# Effective tunnelling polarisation from a two-spin model

**Model.** Two ferromagnetic electrodes have GaMnAs-like parabolic hole bands, reduced to spin 1/2. A rectangular barrier of thickness $d$ stands in for AlAs. One isotropic mass $m$ holds throughout, spin is conserved in the barrier, and temperature and bias tend to zero. Keep one transverse mode, at normal incidence.

Hole energies are counted positive into the band. At the Fermi level, electrode $i$ has wave numbers $k_{iu}>k_{id}>0$, the eigenvalues of a $2\times2$ spin matrix $K_i$. The majority spin ($u$) points along $\mathbf n_i$, and $\mathbf n_1\cdot\mathbf n_2=\cos\theta$. The barrier lies $U$ above the Fermi level, so $\kappa=\sqrt{2mU}/\hbar$.

## Step 1: match the waves

**Predict:** how many matrices must be inverted to find the transmitted spinor?

One. Let $t$ be the matrix of transmitted amplitudes. At the far side $\psi=t$ and $\psi'=iK_2t$. Carry both back through the barrier and use $iK_1\psi(0)+\psi'(0)=2iK_1$ for unit incident amplitudes:

$$t=\left[i\cosh(\kappa d)\,(K_1+K_2)+\sinh(\kappa d)\left(\frac{K_1K_2}{\kappa}-\kappa\right)\right]^{-1}2iK_1 .$$

The conductance is $G=(e^2/h)T$, with $T=\mathrm{Tr}[K_2\,t\,K_1^{-1}t^\dagger]$. This holds at any thickness.

## Step 2: make the barrier thick

**Predict:** what happens to the bracket when $\cosh$ and $\sinh$ both approach $e^{\kappa d}/2$?

It factorises into $(e^{\kappa d}/2\kappa)(K_1+i\kappa)(K_2+i\kappa)$. Hence, to leading order,

$$T=e^{-2\kappa d}\,\mathrm{Tr}[A_1A_2],\qquad A_i=4\kappa K_i(\kappa^2+K_i^2)^{-1}.$$

## Step 3: read off the polarisation

Write $A_i=\bar A_i(1+P_i\,\mathbf n_i\cdot\boldsymbol\sigma)$, where $\bar A_i$ is the mean eigenvalue. The trace gives

$$G=G_0(1+P_1P_2\cos\theta),\qquad G_0=\frac{2e^2}{h}\bar A_1\bar A_2e^{-2\kappa d},$$

$$P_i=\frac{k_{iu}-k_{id}}{k_{iu}+k_{id}}\;\frac{\kappa^2-k_{iu}k_{id}}{\kappa^2+k_{iu}k_{id}} .$$

**Predict:** where does $P_i$ change sign?

At $\kappa^2=k_{iu}k_{id}$. With kinetic energies $E=\hbar^2k^2/2m$, this is $U=\sqrt{E_{iu}E_{id}}$.

## Step 4: put in numbers

All parameters are assumed, so the results belong to the model: $m=$ 0.5 $m_e$, $U=$ 0.15 eV, $d=$ 4 nm.

| Electrode | $E_u$ (eV) | $E_d$ (eV) | Sign change at $U$ (eV) | $P$ |
|---|---|---|---|---|
| 1 | 0.16 | 0.02 | 0.0566 | 0.216 |
| 2 | 0.40 | 0.20 | 0.283 | −0.0527 |

**Predict:** which alignment conducts better?

Antiparallel, because $P_1P_2<0$:

| $\theta$ | $T$, Step 1 | $T$, Step 3 |
|---|---|---|
| $0$ | 8.157 × 10⁻⁵ | 8.157 × 10⁻⁵ |
| $\pi/3$ | 8.204 × 10⁻⁵ | 8.204 × 10⁻⁵ |
| $\pi$ | 8.345 × 10⁻⁵ | 8.345 × 10⁻⁵ |

The largest relative difference between the columns is 2.6 × 10⁻⁵. The ratio $(G(0)-G(\pi))/G(\pi)$ from Step 1 is −2.25 %.

$U$ is varied in the plot of the Step 3 polarisations, with $E_{iu}$ and $E_{id}$ held at 0.16 and 0.02 eV for electrode 1 and at 0.40 and 0.20 eV for electrode 2. Each $P_i$ passes from negative to positive at its own sign change, 0.0566 eV for $P_1$ and 0.283 eV for $P_2$. Between these two heights the polarisations have opposite signs and the antiparallel alignment conducts better; the barrier of Step 4, marked by the vertical line, lies in this window.

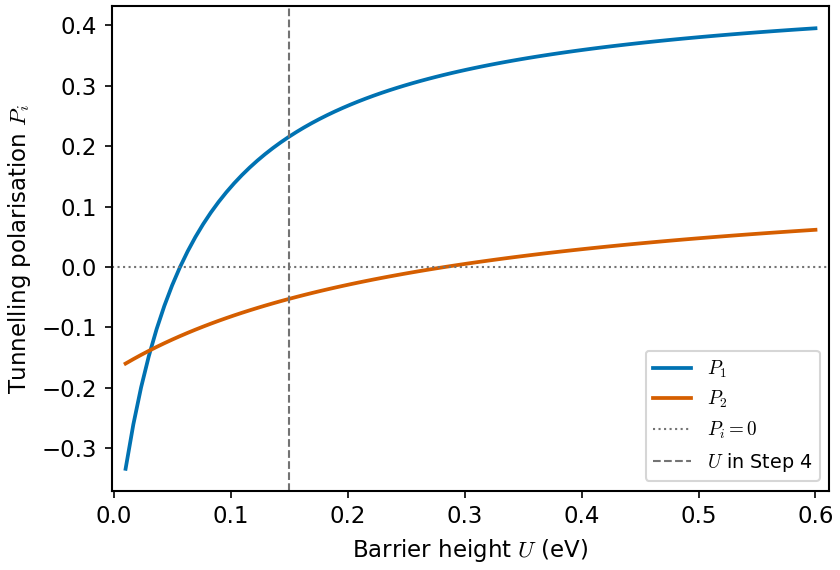

## Step 5: compare with a planar junction

A wide planar junction sums over conserved transverse wave vectors $\mathbf q$, with $\kappa(q)=\sqrt{\kappa^2+q^2}$ and $k(q)=\sqrt{k^2-q^2}$.

**Predict:** does this sum change $P_i$ for a thick barrier?

No. As $d\to\infty$, the weight $e^{-2\kappa(q)d}$ concentrates at $q=0$, where $A_i$ takes its one-mode value. The remaining integral is

$$\int\frac{d^2q}{(2\pi)^2}\,e^{-q^2d/\kappa}=\frac{\kappa}{4\pi d}.$$

To leading order, the conductance per area is therefore the one-mode $G$ times $\kappa/(4\pi d)$. The prefactor changes; $P_1$, $P_2$ and the factor $1+P_1P_2\cos\theta$ remain.